## Jamming coverage of dissociative chlorination on a row

Take a model row of $n$ equivalent silicon dangling bonds, initially empty and with open ends. Each site binds at most one Cl atom. A Cl₂ molecule dissociates onto two adjacent vacant sites, and each such pair reacts independently at the same constant rate $w$. Atoms neither diffuse nor desorb, and no silicon is removed. The coverage is the mean fraction of occupied sites. Adsorption stops when no vacant pair remains: the row is then *jammed*, and every vacancy is isolated.

### Four sites

Two sites fill completely, and three keep one vacancy whichever pair reacts. Four sites form the smallest row whose final filling depends on the order of arrival. Its states are empty (probability $P_0$), one end pair filled ($P_e$), the middle pair filled ($P_m$) and full ($P_f$). With dots denoting derivatives with respect to $\tau=wt$,

$$\dot P_0=-3P_0,\qquad \dot P_e=2P_0-P_e,\qquad \dot P_m=P_0,\qquad \dot P_f=P_e .$$

Starting from $P_0=1$,

$$P_0=e^{-3\tau},\qquad P_e=e^{-\tau}-e^{-3\tau},\qquad P_m=\tfrac13\left(1-e^{-3\tau}\right),$$

and $P_f=1-P_0-P_e-P_m$. The coverage is

$$\theta_4(\tau)=\tfrac12(P_e+P_m)+P_f=\tfrac56-\tfrac12e^{-\tau}-\tfrac13e^{-3\tau}.$$

It saturates at $5/6$ because, with probability $1/3$, the first molecule takes the middle pair and strands both end sites.

### Any length

Let $V_n$ be the mean number of vacancies at jamming, with $V_0=0$ and $V_1=1$. The first molecule takes any of the $n-1$ pairs with equal probability. It leaves empty rows of $j$ and $n-2-j$ sites, which fill independently. Averaging over $j$ gives

$$(n-1)V_n=2\sum_{j=0}^{n-2}V_j ,\qquad n\ge2 .$$

Multiplying by $x^n$ and summing gives, for $G(x)=\sum_n V_nx^n$ with $|x|<1$,

$$xG'-G=\frac{2x^2}{1-x}\,G .$$

The solution with $G'(0)=V_1=1$ is $G=xe^{-2x}/(1-x)^2$, whose coefficients are

$$V_n=\sum_{k=0}^{n-1}(n-k)\frac{(-2)^k}{k!}.$$

In particular $V_4=2/3$, which reproduces the coverage $5/6$. Extended to all $k\ge0$, the sum equals $(n+2)e^{-2}$, so

$$V_n=(n+2)e^{-2}+R_n,\qquad R_n=\sum_{k>n}(k-n)\frac{(-2)^k}{k!}.$$

For $n\ge2$ the terms of $R_n$ alternate and do not grow in magnitude, hence $|R_n|\le 2^{n+1}/(n+1)!$. The jamming coverage $\theta_n=1-V_n/n$ is therefore

$$\theta_n=1-e^{-2}-\frac{2e^{-2}}{n}-\frac{R_n}{n},$$

and the long row jams at

$$\boxed{\theta_\infty=1-e^{-2}}$$

### Comparison

| Sites $n$ | Vacancies $V_n$ | Coverage $\theta_n$ | $1-(1+2/n)e^{-2}$ |
|---|---|---|---|
| 4 | 0.6667 | 0.8333 | 0.7970 |
| 5 | 1.0000 | 0.8000 | 0.8105 |
| 6 | 1.0667 | 0.8222 | 0.8196 |
| 10 | 1.6240 | 0.8376 | 0.8376 |
| 100 | 13.8042 | 0.8620 | 0.8620 |

The four-site coverage lies 0.0313 below the long-row value $\theta_\infty$ = 0.8647.

The plot below shows the exact jamming coverage of open rows of 2 to 12 sites, together with the approximation $1-(1+2/n)e^{-2}$. The shortest rows fall alternately above the curve (even $n$) and below it (odd $n$), but the remainder $R_n$ dies out so quickly that the two nearly coincide from about seven sites on. The coverage then rises slowly toward $\theta_\infty$, with a deficit close to $2e^{-2}/n$.

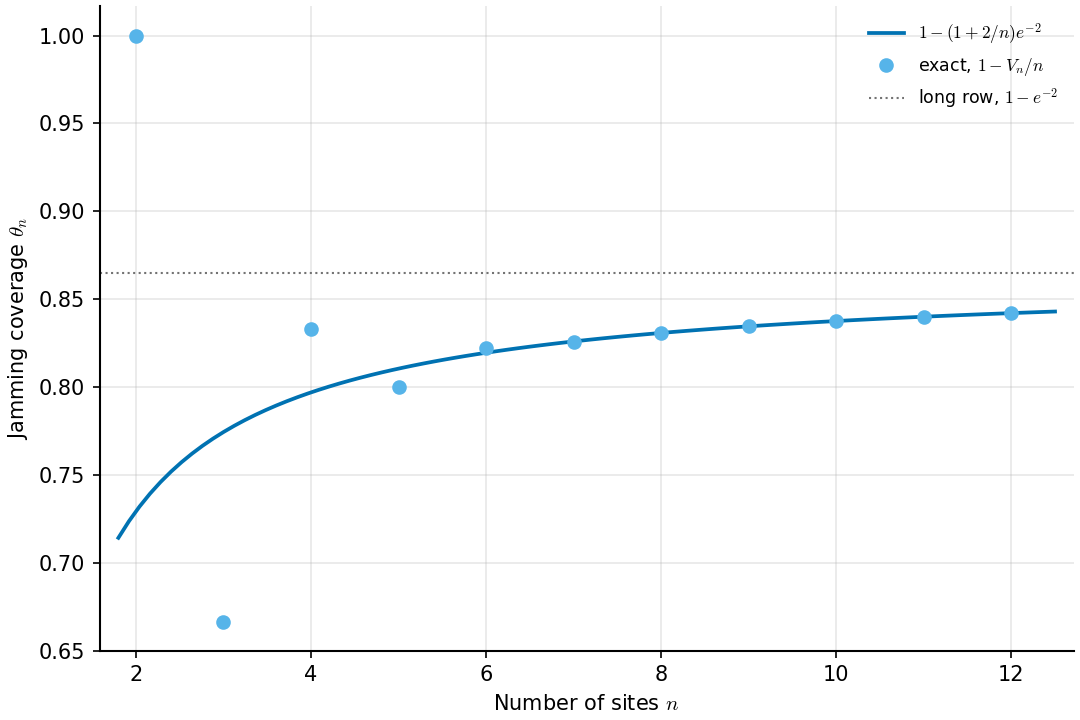

The term $2e^{-2}/n$ comes from the ends. On a ring of $N$ sites the first molecule leaves an open row of $N-2$, so the coverage is $1-V_{N-2}/N=\theta_\infty-R_{N-2}/N$. A ring of 12 sites jams at 0.8647.

The rate $w$ is absent from the recurrence. In this model it sets the time scale of chlorination and leaves the saturation coverage unchanged: however large the Cl₂ dose, a long row keeps at least 13.5% of its dangling bonds, on average, free of chlorine.